# Contrast-threshold spread of an event pixel: a wrong attempt and its repair

**My first attempt below is wrong.** It counts the static offset of the logarithmic front end as a source of threshold spread, although the differencing capacitor removes that offset.

## Pixel and premises

I model a pixel of a vehicle event camera at $T$ = 380 K. With Boltzmann constant $k$ and elementary charge $q$, the thermal voltage is $U_T=kT/q$ = 32.7 mV. A subthreshold front end of slope factor $n$ turns the intensity $L$ into the voltage

$$V_p=V_0+v+nU_T\ln(L/L_0). \tag{1}$$

Here $V_0$ and $L_0$ are constants, and $v$ is the pixel's static offset.

The voltage $V_p$ drives the summing node of an inverting amplifier through a capacitor $C_1$. A capacitor $C_2$ joins that node to the output $V_d$, and $A=C_1/C_2$ = 20. I take the amplifier as ideal, so it holds the summing node at a fixed voltage $V_a$. After each event a reset switch shorts $C_2$, setting $V_d=V_a$, and then opens. With $L_r$ the intensity at reset, I define

$$x=\ln(L/L_r),\qquad u=V_a-V_d.$$

The comparator signals a brightening (ON) event when

$$u\ge\Theta+o, \tag{2}$$

where $\Theta$ is the nominal trip voltage and $o$ the comparator offset, both measured from the reset level. The log-intensity threshold $\theta$ is the value of $x$ at which equality holds.

Across the array, $v$ and $o$ are independent zero-mean Gaussian variables with standard deviations $s_{fe}$ and $s_{os}$. I take $n$, $A$, $T$ and $\Theta$ as common to all pixels and constant in time. The model has settled signals and no leakage, switch charge injection or temporal noise.

My assumed model parameters are $n$ = 1.3, $s_{os}$ = 10 mV, $s_{fe}$ = 5 mV and a nominal threshold $\theta_0$ = 0.2. They give $AnU_T$ = 851 mV and $\Theta=AnU_T\theta_0$ = 170 mV.

## The wrong attempt

I amplify the front-end signal together with its offset:

$$u=A\,(nU_Tx+v).\qquad\text{(wrong)} \tag{3}$$

Inserting this in (2) gives

$$\theta_w=\frac{\Theta+o-Av}{AnU_T}.\qquad\text{(wrong)} \tag{4}$$

The variances of the independent offsets add, so the spread is

$$\sigma_w=\frac{\sqrt{s_{os}^2+A^2s_{fe}^2}}{AnU_T}.\qquad\text{(wrong)} \tag{5}$$

This evaluates to 0.118. As $A$ grows, it falls toward a floor $s_{fe}/(nU_T)$ = 0.117.

## The symptom

I hold the light constant, so $x=0$. Equation (3) then gives $u=Av$ immediately after reset. Yet the switch has just set $u=0$, and no input has changed since.

By (4), a pixel with $Av-o\ge\Theta$ has a threshold at or below zero. It would fire, reset and fire again indefinitely while viewing a static scene. The fraction of such pixels would be

$$P_w=\frac12\,\operatorname{erfc}\!\left(\frac{\theta_0}{\sqrt2\,\sigma_w}\right),$$

or 4.5 % of the array. A constant voltage drives no current through $C_1$, so the front end cannot produce these events.

## The faulty line

The fault is in (3). I subtracted the reset value from the logarithmic term of (1), but left $v$ unsubtracted. The same $v$ is present at reset, when it becomes part of the voltage stored on $C_1$.

## The mended derivation

The charge on the summing-node plates of the two capacitors is

$$Q=C_1(V_a-V_p)+C_2(V_a-V_d).$$

At reset the second term vanishes, leaving $Q_r=C_1(V_a-V_{p,r})$, where $V_{p,r}$ is (1) evaluated at $L_r$. Once the switch opens, the node is isolated and $Q=Q_r$. Therefore

$$C_2u=C_1(V_p-V_{p,r}).$$

Both $V_0$ and $v$ cancel in the difference $V_p-V_{p,r}=nU_Tx$, so

$$u=AnU_Tx. \tag{6}$$

This gives $u=0$ under constant light. By contrast, inserting (3) in the charge expression gives $Q-Q_r=C_1v$: my attempt created charge on an isolated node.

Combining (6) with (2) yields

$$\theta=\frac{\Theta+o}{AnU_T}.$$

Its mean is $\theta_0$, and under the stated premises its pixel-to-pixel standard deviation is

$$\boxed{\sigma_\theta=\frac{s_{os}}{A\,n\,kT/q}} \tag{7}$$

For my model pixel, $\sigma_\theta$ = 0.0117. The mean threshold lies 17.0 standard deviations above zero, where the wrong attempt put it at 1.69.

## Size of the error

Dividing (5) by (7) gives

$$\frac{\sigma_w}{\sigma_\theta}=\sqrt{1+\left(\frac{As_{fe}}{s_{os}}\right)^2},$$

which is independent of $n$ and $T$ at fixed offset spreads. The model results at 380 K are:

| Quantity | Wrong | Mended |
|---|---|---|
| Spread at $A$ = 20 | 0.118 | 0.0117 |
| That spread relative to $\theta_0$ | 59.0 % | 5.87 % |
| Spread at $A$ = 40 | 0.118 | 0.00587 |

The slip overstates the spread by a factor of 10.0 at the given gain. It also hides the benefit of more gain. Doubling $A$, with $\Theta$ doubled to keep $\theta_0$ fixed, lowers the wrong spread by 0.37 %, whereas it halves the spread given by (7).

The wrong spread levels off at a false floor of 0.117 once $A$ is well above $s_{os}/s_{fe}$ = 2.0, while the mended spread keeps falling as $1/A$. I plot both against $A$ on logarithmic axes, holding $T$ = 380 K, $n$ = 1.3, $s_{os}$ = 10 mV and $s_{fe}$ = 5 mV fixed. The gap between the curves at my model pixel's $A$ = 20 is the factor of 10.0, and it widens with further gain.

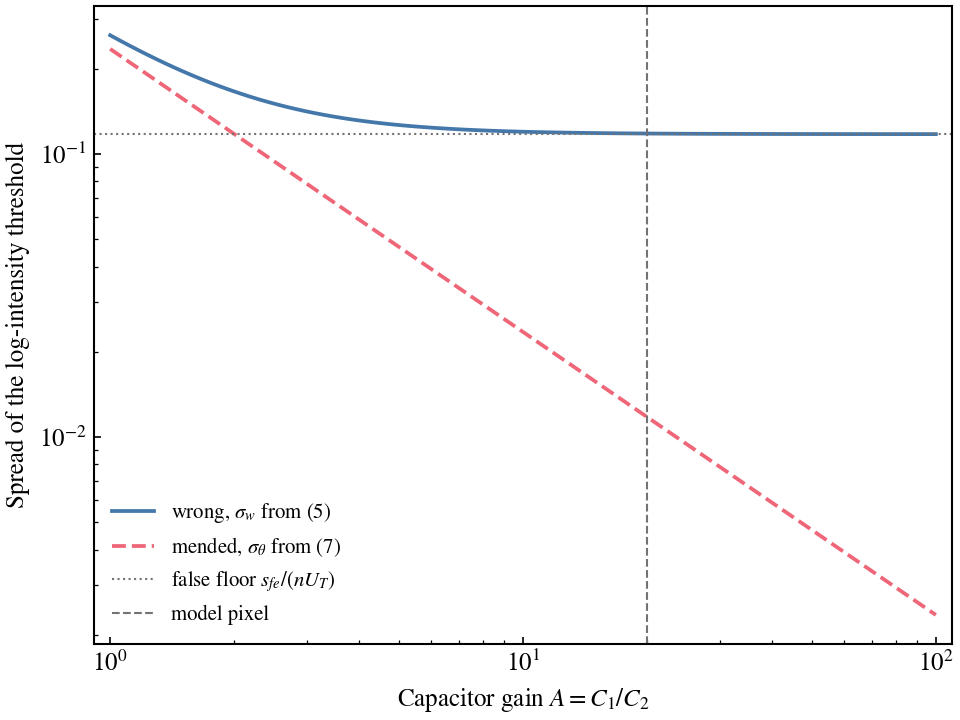

